\section{Diradical character from natural occupations}

\subsection{Definition and premises}

The natural orbitals of an $N$-electron state are the eigenfunctions of its spin-summed one-particle density matrix. The eigenvalues are their occupations, and they add up to $N$. For a singlet state, number the natural orbitals in order of decreasing occupation. Orbital $N/2$ is called the highest occupied natural orbital (HONO), and orbital $N/2+1$ the lowest unoccupied natural orbital (LUNO). The \emph{diradical character} is defined as
\begin{equation}
y=n_{\mathrm{LUNO}} .
\label{eq:def}
\end{equation}
A closed-shell determinant, whose occupations are 2 and 0, has $y=0$. A singlet with one electron in the HONO and one in the LUNO has $y=1$ and is called a pure diradical.

We calculate $y$ under three premises.
\begin{enumerate}
\item The nuclei are fixed at one geometry, common to all the states considered, and the Hamiltonian is nonrelativistic and free of spin operators.
\item A closed-shell core holds $N-2$ electrons. The other two electrons are confined to two real orthonormal orbitals $g$ and $u$, orthogonal to the core. The core and these two active orbitals are the same in all states.
\item A reflection or an inversion $\hat P$ leaves the nuclear frame and the core unchanged, and $\hat Pg=g$, $\hat Pu=-u$. The labels $g$ and $u$ mean even and odd under $\hat P$, whether or not the molecule has a centre of inversion.
\end{enumerate}

By the first two premises the core contributes the same constant to every energy, and we drop it. The active electrons have the Hamiltonian
\begin{equation}
\hat H=\hat h(1)+\hat h(2)+\frac{e^2}{4\pi\varepsilon_0 r_{12}} ,
\label{eq:H}
\end{equation}
where $\hat h$ contains the kinetic energy, the attraction of the nuclei, and the Coulomb and exchange operators of the core. We write $h_{pq}=\langle p|\hat h|q\rangle$ and use the charge-cloud notation for two-electron integrals,
\begin{equation}
(pq|rs)=\frac{e^2}{4\pi\varepsilon_0}\iint
\frac{p(\mathbf r_1)q(\mathbf r_1)\,r(\mathbf r_2)s(\mathbf r_2)}{r_{12}}\,
d^3r_1\,d^3r_2 .
\end{equation}
An integral that contains $u$ an odd number of times changes sign when $\hat P$ is applied to all coordinates. Its value cannot depend on this change of variables, so
\begin{equation}
h_{gu}=0,\qquad (gg|gu)=(uu|ug)=0 .
\label{eq:zero}
\end{equation}
Six integrals remain: $h_{gg}$, $h_{uu}$, the Coulomb integrals $J_{gg}=(gg|gg)$, $J_{uu}=(uu|uu)$ and $J_{gu}=(gg|uu)$, and the exchange integral $K=(gu|gu)$.

The sign of $K$ follows from the Fourier representation of the Coulomb interaction. For a real distribution $\rho$ that does not vanish identically, with transform $\tilde\rho(\mathbf k)=\int\rho\,e^{-i\mathbf k\cdot\mathbf r}d^3r$,
\begin{equation}
(\rho|\rho)=\frac{e^2}{\varepsilon_0}\int\frac{d^3k}{(2\pi)^3}\,
\frac{|\tilde\rho(\mathbf k)|^2}{k^2}>0 .
\label{eq:pos}
\end{equation}
We take $g$ and $u$ to share a region of space, so that their product is such a distribution. Then $K>0$.

\subsection{The four states}

Two electrons in four spin orbitals form six determinants, which combine into three singlets and the three components of one triplet. A singlet is the product of the antisymmetric spin function $[\alpha(1)\beta(2)-\beta(1)\alpha(2)]/\sqrt2$ and a symmetric spatial function; a triplet has a symmetric spin function and an antisymmetric spatial function. The normalized spatial functions are
\begin{equation}
\begin{aligned}
\Phi_{gg}&=g(1)g(2),\qquad \Phi_{uu}=u(1)u(2),\\
\Phi_{\pm}&=\frac{g(1)u(2)\pm u(1)g(2)}{\sqrt2}.
\end{aligned}
\end{equation}
With the singlet spin function, $\Phi_{gg}$ and $\Phi_{uu}$ are the normalized determinants $|g\bar g|$ and $|u\bar u|$, where a bar denotes spin $\beta$. Both are even under $\hat P$. The function $\Phi_+$ belongs to an odd singlet and $\Phi_-$ to the odd triplet.

For products of orthonormal orbitals, Eq.~\eqref{eq:H} gives
\begin{equation}
\langle p(1)q(2)|\hat H|r(1)s(2)\rangle
=h_{pr}\delta_{qs}+\delta_{pr}h_{qs}+(pr|qs).
\label{eq:element}
\end{equation}
By Eq.~\eqref{eq:zero} no element connects an even function with an odd one, and $\Phi_+$ does not couple to $\Phi_-$ because $\hat H$ is symmetric in the two electrons. Each of $\Phi_\pm$ is therefore an eigenfunction within the active space. The products $g(1)u(2)$ and $u(1)g(2)$ have the common diagonal element $h_{gg}+h_{uu}+J_{gu}$ and the coupling $K$, so the odd singlet and the triplet have the energies
\begin{equation}
\begin{aligned}
E_{1u}&=h_{gg}+h_{uu}+J_{gu}+K,\\
E_{T}&=h_{gg}+h_{uu}+J_{gu}-K .
\end{aligned}
\label{eq:odd}
\end{equation}

For the two even singlets, Eq.~\eqref{eq:element} gives the diagonal elements $2h_{gg}+J_{gg}$ and $2h_{uu}+J_{uu}$. Their coupling is $(gu|gu)$, the same integral $K$ that splits the odd states. Introduce the mean and the difference of the diagonal elements,
\begin{equation}
\begin{aligned}
\bar E&=h_{gg}+h_{uu}+\tfrac12(J_{gg}+J_{uu}),\\
\Delta&=2(h_{uu}-h_{gg})+J_{uu}-J_{gg}.
\end{aligned}
\label{eq:Delta}
\end{equation}
In the basis $(\Phi_{gg},\Phi_{uu})$ the Hamiltonian matrix is
\begin{equation}
\mathbf H=\begin{pmatrix}\bar E-\Delta/2 & K\\ K & \bar E+\Delta/2\end{pmatrix}.
\label{eq:matrix}
\end{equation}
Unless stated otherwise we take $\Delta\ge0$, so that $|u\bar u|$ does not lie below $|g\bar g|$.

The matrix is real and symmetric, and its eigenvectors can be chosen real. Write the normalized state as
\begin{equation}
\Psi=c_1|g\bar g|-c_2|u\bar u|,\qquad c_1=\cos\theta,\quad c_2=\sin\theta .
\label{eq:psi}
\end{equation}
Using $c_1^2-c_2^2=\cos2\theta$ and $2c_1c_2=\sin2\theta$, we find the expectation value
\begin{equation}
E(\theta)=\bar E-\tfrac12\left(\Delta\cos2\theta+2\cdot K\sin2\theta\right).
\label{eq:Etheta}
\end{equation}
The bracket is the scalar product of the unit vector $(\cos2\theta,\sin2\theta)$ with the fixed vector $(\Delta,\,2\cdot K)$. It is largest, and the energy is lowest, when the two are parallel:
\begin{equation}
\cos2\theta=\frac{\Delta}{D},\qquad \sin2\theta=\frac{2\cdot K}{D},\qquad
D=\sqrt{\Delta^2+4\cdot K^2}.
\label{eq:angle}
\end{equation}
By the variational principle this minimum is the lower eigenstate, which we call $1g$. The upper eigenstate $2g$ is orthogonal to it and has $\theta$ replaced by $\theta+\pi/2$, which reverses the sign of the bracket. Hence
\begin{equation}
E_{1g}=\bar E-\tfrac12D,\qquad E_{2g}=\bar E+\tfrac12D .
\label{eq:even}
\end{equation}
Since $K>0$ and $\Delta\ge0$, Eq.~\eqref{eq:angle} places $\theta$ in the interval $0<\theta\le\pi/4$. Thus $c_1\ge c_2>0$: the positive exchange integral fixes the relative minus sign of the two determinants in Eq.~\eqref{eq:psi}. From here on $\Psi$ denotes the state $1g$.

\subsection{Natural occupations}

The spatial part of $\Psi$ is $\Phi=c_1\Phi_{gg}-c_2\Phi_{uu}$. Summation over the normalized spin function gives a factor of one, so the spin-summed density matrix of the active electrons is
\begin{equation}
\gamma(\mathbf r,\mathbf r')=2\int\Phi(\mathbf r,\mathbf r_2)\,\Phi(\mathbf r',\mathbf r_2)\,d^3r_2 ,
\end{equation}
where the factor 2 counts the electrons. The product in the integrand has four terms. The two terms proportional to $c_1c_2$ contain $\int g\,u\,d^3r_2=0$ and drop out, while the other two contain the normalization integrals of $g$ and $u$. This leaves
\begin{equation}
\gamma(\mathbf r,\mathbf r')=2c_1^2\,g(\mathbf r)g(\mathbf r')+2c_2^2\,u(\mathbf r)u(\mathbf r').
\label{eq:gamma}
\end{equation}
The density matrix is diagonal in $g$ and $u$. These are therefore natural orbitals, with occupations $n_g=2c_1^2$ and $n_u=2c_2^2$ that add up to 2.

Each of the $N/2-1$ core orbitals is doubly occupied in both determinants and has occupation 2. Every orbital outside the core and the active pair has occupation 0. Because $2>n_g\ge n_u>0$, the HONO is $g$ and the LUNO is $u$. The definition \eqref{eq:def}, the identity $2\sin^2\theta=1-\cos2\theta$ and Eq.~\eqref{eq:angle} now give
\begin{equation}
y=2c_2^2=1-\frac{\Delta}{\sqrt{\Delta^2+4\cdot K^2}},\qquad n_{\mathrm{HONO}}=2-y .
\label{eq:yDelta}
\end{equation}
The diradical character is twice the weight of the doubly excited configuration. If $\Delta<0$, the two orbitals exchange roles: the LUNO is $g$, $y=2c_1^2$, and $|\Delta|$ takes the place of $\Delta$ in the fraction.

The singlet spin function gives each electron equal probabilities of spin $\alpha$ and spin $\beta$, independently of its position. The density matrices of the two spins are then each $\gamma/2$, and the spin density vanishes at every point for any value of $y$.

\subsection{Localized orbitals: the parameters $t$ and $U$}

Form the orthonormal combinations
\begin{equation}
a=\frac{g+u}{\sqrt2},\qquad b=\frac{g-u}{\sqrt2},
\label{eq:ab}
\end{equation}
which $\hat P$ transforms into each other. We call them the localized orbitals. They span the same space as $g$ and $u$, so their use changes neither the states nor the energies. Their one-electron integrals are $h_{aa}=h_{bb}=(h_{gg}+h_{uu})/2$ and $h_{ab}=(h_{gg}-h_{uu})/2$, and their charge distributions are
\begin{equation}
\begin{aligned}
a^2&=\tfrac12(g^2+u^2)+gu,\qquad b^2=\tfrac12(g^2+u^2)-gu,\\
ab&=\tfrac12(g^2-u^2).
\end{aligned}
\end{equation}
Insert these into the two-electron integrals. By Eq.~\eqref{eq:zero} the odd distribution $gu$ has no interaction with the even distributions $g^2$ and $u^2$, and we obtain
\begin{equation}
\begin{aligned}
(aa|aa)&=\tfrac14(J_{gg}+J_{uu})+J_{gu}/2+K,\\
(aa|bb)&=\tfrac14(J_{gg}+J_{uu})+J_{gu}/2-K,\\
(aa|ab)&=\tfrac14(J_{gg}-J_{uu}),\\
K_{ab}\equiv(ab|ab)&=\tfrac14(J_{gg}+J_{uu})-J_{gu}/2 .
\end{aligned}
\label{eq:local}
\end{equation}

Define the effective repulsion $U$ as the diagonal element of the product $a(1)a(2)$ minus that of $a(1)b(2)$. Define the transfer integral $t$ as the element of $\hat H$ between these two products, which differ by the transfer of one electron. Equations~\eqref{eq:element}, \eqref{eq:Delta} and \eqref{eq:local} give
\begin{equation}
\begin{aligned}
U&=(aa|aa)-(aa|bb)=2\cdot K,\\
t&=h_{ab}+(aa|ab)=-\tfrac14\Delta .
\end{aligned}
\label{eq:tU}
\end{equation}
In this convention $U$ is the repulsion within one localized orbital less the repulsion between the two, and $t$ includes the field of the other active electron. All six integrals of the model have been retained.

Substitution of $|\Delta|=4|t|$ and $K=U/2$ into Eqs.~\eqref{eq:angle} and \eqref{eq:yDelta} yields
\begin{equation}
D=\sqrt{U^2+16t^2},\qquad
y=1-\frac{4|t|}{\sqrt{U^2+16t^2}} ,
\label{eq:ytU}
\end{equation}
for either sign of $\Delta$. The diradical character is thus a function of the single ratio $x=U/(4|t|)$, namely $y=1-(1+x^2)^{-1/2}$. Its derivative $x(1+x^2)^{-3/2}$ is positive, so $y$ rises monotonically with $x$. Binomial expansion at the two ends gives the leading terms
\begin{equation}
y\simeq\frac{U^2}{32t^2}\quad(U\ll4|t|),\qquad
y\simeq1-\frac{4|t|}{U}\quad(U\gg4|t|).
\end{equation}
The closed shell is approached as $U/|t|\to0$, and the pure diradical is reached at $t=0$, where the two closed-shell configurations are degenerate.

To find how the electrons are distributed over $a$ and $b$, introduce the covalent function, with one electron in each, and the even ionic function, with both in the same orbital:
\begin{equation}
\begin{aligned}
\Phi_{\mathrm{cov}}&=\frac{a(1)b(2)+b(1)a(2)}{\sqrt2}=\frac{\Phi_{gg}-\Phi_{uu}}{\sqrt2},\\
\Phi_{\mathrm{ion}}&=\frac{a(1)a(2)+b(1)b(2)}{\sqrt2}=\frac{\Phi_{gg}+\Phi_{uu}}{\sqrt2}.
\end{aligned}
\end{equation}
In this basis the matrix \eqref{eq:matrix} has the diagonal elements $\bar E-U/2$ and $\bar E+U/2$ and the off-diagonal element $2t$. The state $1g$ becomes
\begin{equation}
\Phi=\frac{c_1+c_2}{\sqrt2}\,\Phi_{\mathrm{cov}}+\frac{c_1-c_2}{\sqrt2}\,\Phi_{\mathrm{ion}} .
\end{equation}
Squaring the coefficients and using $2c_1c_2=U/D$ gives the weights
\begin{equation}
w_{\mathrm{cov}}=\frac12\left(1+\frac UD\right),\qquad
w_{\mathrm{ion}}=\frac12\left(1-\frac UD\right).
\label{eq:weights}
\end{equation}
As $y\to0$ the two weights become equal. At $y=1$ we have $D=U$, the ionic weight vanishes, and each localized orbital holds one electron.

How large must the repulsion be, relative to the transfer integral, to turn the singlet into a diradical? The figure shows $y$ and the two weights, which depend only on $x=U/(4|t|)$, on a logarithmic scale of this ratio. At $U=4|t|$ the covalent weight is already 0.854 while $y$ is only 0.293; the diradical character reaches $1/2$ at $x=\sqrt3$ and is still only 0.90 at $x=10$, where the ionic weight has almost vanished.

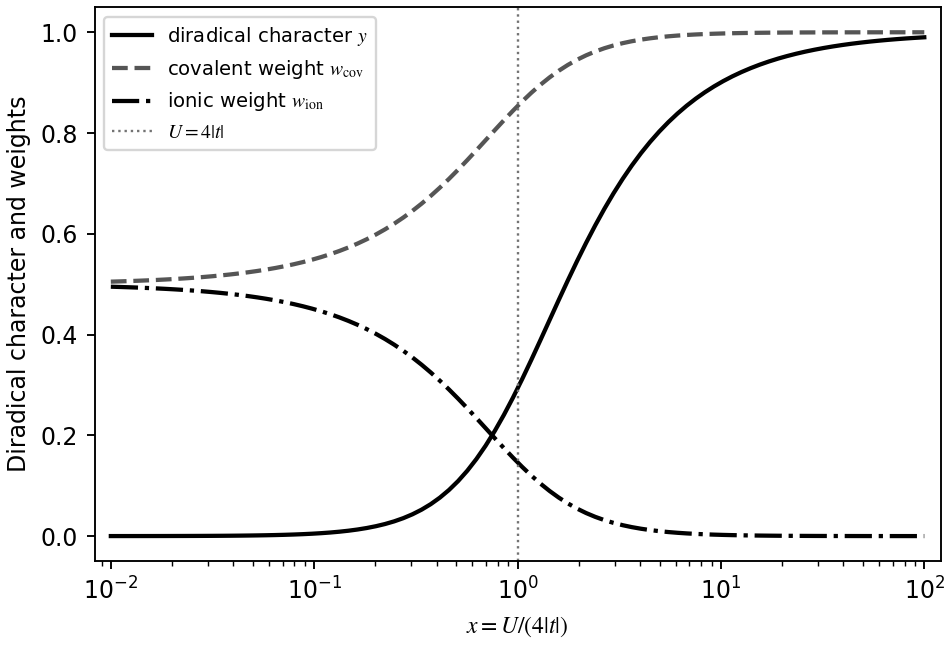

\subsection{Diradical character from state energies}

Equations~\eqref{eq:odd} and \eqref{eq:even} contain two splittings from which $\bar E$ and $J_{gu}$ cancel:
\begin{equation}
E_{1u}-E_T=2\cdot K=U,\qquad E_{2g}-E_{1g}=D .
\label{eq:split}
\end{equation}
Their ratio is $\sin2\theta$ by Eq.~\eqref{eq:angle}, whereas $1-y=|\cos2\theta|$. The relation $\sin^22\theta+\cos^22\theta=1$ therefore reads
\begin{equation}
(1-y)^2+\left(\frac{E_{1u}-E_T}{E_{2g}-E_{1g}}\right)^2=1 .
\label{eq:circle}
\end{equation}
The LUNO is the less occupied of two orbitals that share two electrons, so $y\le1$ and the non-negative root must be taken for $1-y$:
\begin{equation}
y=1-\sqrt{1-\left(\frac{E_{1u}-E_T}{E_{2g}-E_{1g}}\right)^2}\, .
\label{eq:yE}
\end{equation}
The root is real because $D\ge U$. Under the three premises, an occupation number of the state $1g$ is thus fixed by two observable energy differences. By the first premise these are vertical differences, taken at the geometry for which $y$ is wanted. By the second, the four energies are those of the four states built from the same pair of active orbitals.

The gap between the triplet and the state $1g$ involves one further parameter. Comparison of Eqs.~\eqref{eq:odd}, \eqref{eq:Delta} and \eqref{eq:local} shows that $E_T=\bar E-U/2-2\cdot K_{ab}$. Equation~\eqref{eq:circle} gives $U/D=\sqrt{y(2-y)}$, and so
\begin{equation}
\begin{aligned}
E_T-E_{1g}&=\tfrac12(D-U)-2\cdot K_{ab}\\
&=\frac U2\left[\frac1{\sqrt{y(2-y)}}-1\right]-2\cdot K_{ab}.
\end{aligned}
\label{eq:gap}
\end{equation}
The first term is non-negative and favours the singlet. The second favours the triplet, since $K_{ab}\ge0$ by Eq.~\eqref{eq:pos}. A change of $J_{gu}$ alters $K_{ab}$ while leaving $t$ and $U$ unchanged, so this gap by itself does not determine $y$. The triplet lies below $1g$ when $D<U+4\cdot K_{ab}$, which by Eq.~\eqref{eq:yE} is equivalent to
\begin{equation}
y>y_c,\qquad y_c=1-\sqrt{1-\left(\frac{U}{U+4\cdot K_{ab}}\right)^2}\, .
\label{eq:yc}
\end{equation}
No step leading to Eq.~\eqref{eq:yE} used the order of these two levels, and that equation holds on both sides of $y_c$.

\subsection{Effective bond order}

The orbital $g=(a+b)/\sqrt2$ is the in-phase, or bonding, combination of the localized orbitals, and $u=(a-b)/\sqrt2$ is the out-of-phase, or antibonding, combination. The effective bond order $p$ between $a$ and $b$ is defined as half the difference of their occupations $n_g$ and $n_u$. For $\Delta\ge0$, Eq.~\eqref{eq:yDelta} gives
\begin{equation}
p=\frac{n_g-n_u}{2}=\frac{(2-y)-y}{2}=1-y=\frac{4|t|}{\sqrt{U^2+16t^2}} .
\label{eq:p}
\end{equation}
The same number is an element of the density matrix. Inserting the expansions of $g$ and $u$ into Eq.~\eqref{eq:gamma}, we obtain in the basis $(a,b)$
\begin{equation}
\boldsymbol\gamma=\frac12\begin{pmatrix}n_g+n_u&n_g-n_u\\ n_g-n_u&n_g+n_u\end{pmatrix}
=\begin{pmatrix}1&1-y\\1-y&1\end{pmatrix}.
\end{equation}
Each localized orbital has a population of one electron for any $y$, and the diradical character measures the loss of the off-diagonal element.

The bond order also gives the response of the energy to the transfer integral. Differentiating Eq.~\eqref{eq:even} at fixed $\bar E$ and $U$, with $t\le0$, we find
\begin{equation}
\frac{\partial E_{1g}}{\partial t}=-\frac{8t}{D}=2(1-y)=2p .
\end{equation}
A small increase of $|t|$ therefore lowers the energy by $2p$ times that increase, and this first-order lowering vanishes for the pure diradical.

\subsection{Numerical illustration: a model of singlet methylene}

Model CH$_2$ as a bent molecule of symmetry $C_{2v}$ in the $yz$ plane, with $z$ along the twofold axis. Six of its eight electrons form the core, made up of the carbon $1s$ pair and two C--H bonding pairs. The active orbitals are a nonbonding carbon hybrid $\sigma$ in the molecular plane, of symmetry $a_1$, and the carbon $2p_x$ orbital $\pi$, of symmetry $b_1$. Take $\hat P$ to be the reflection in the molecular plane. Then $\sigma$ is even and $\pi$ is odd, so $g=\sigma$, $u=\pi$ and
\begin{equation}
\Psi=c_1|\sigma\bar\sigma|-c_2|\pi\bar\pi| .
\end{equation}
The even singlets have symmetry ${}^1A_1$, and the odd states are ${}^1B_1$ and ${}^3B_1$. The localized orbitals $(\sigma\pm\pi)/\sqrt2$ are two hybrids on the carbon atom, mirror images of each other in the molecular plane.

We assume the round parameters $h_{uu}-h_{gg}=2.5$~eV, $J_{gg}=12$~eV, $J_{uu}=11.5$~eV, $J_{gu}=10$~eV and $K=1$~eV. All the numbers that follow belong to this model and are not measured properties of methylene.

Equations~\eqref{eq:Delta} and \eqref{eq:angle} give $\Delta=4.50$~eV and $D=4.924$~eV. The mixing angle is $\theta=0.209$~rad, and the coefficients are $c_1=0.9782$ and $c_2=0.2076$. The diradical character is
\begin{equation}
y=2c_2^2=0.0862,
\end{equation}
which is the occupation of $\pi$; the occupation of $\sigma$ is $1.914$. In the localized description, Eq.~\eqref{eq:tU} gives $t=-1.125$~eV and $U=2$~eV, and Eq.~\eqref{eq:ytU} returns $y=0.0862$. The covalent and ionic weights of Eq.~\eqref{eq:weights} are $0.703$ and $0.297$.

Equations~\eqref{eq:odd} and \eqref{eq:even} give the following levels, measured from the state $1g$.
\begin{center}
\begin{tabular}{llr}
\hline
Level & Symmetry & Energy (eV)\\
\hline
$E_T$ & ${}^3B_1$ & $-0.288$\\
$E_{1g}$ & $1\,{}^1A_1$ & $0$\\
$E_{1u}$ & ${}^1B_1$ & $1.712$\\
$E_{2g}$ & $2\,{}^1A_1$ & $4.924$\\
\hline
\end{tabular}
\end{center}
The ratio of the ${}^1B_1$--${}^3B_1$ splitting to the splitting of the two ${}^1A_1$ states is $0.4061$. Equation~\eqref{eq:yE} turns it into $y=0.0862$, in agreement with the value from the coefficients.

The exchange integral between the hybrids is $K_{ab}=0.875$~eV, and Eq.~\eqref{eq:yc} gives the threshold $y_c=0.0685$. Since $y>y_c$, the triplet is the lowest state of the model, although the lowest singlet is nearer to the closed-shell limit than to the pure diradical. The effective bond order of that singlet is $p=1-y=0.914$. It measures the pairing between the two hybrids on carbon; the C--H bonding pairs belong to the core, and their occupations do not depend on $y$.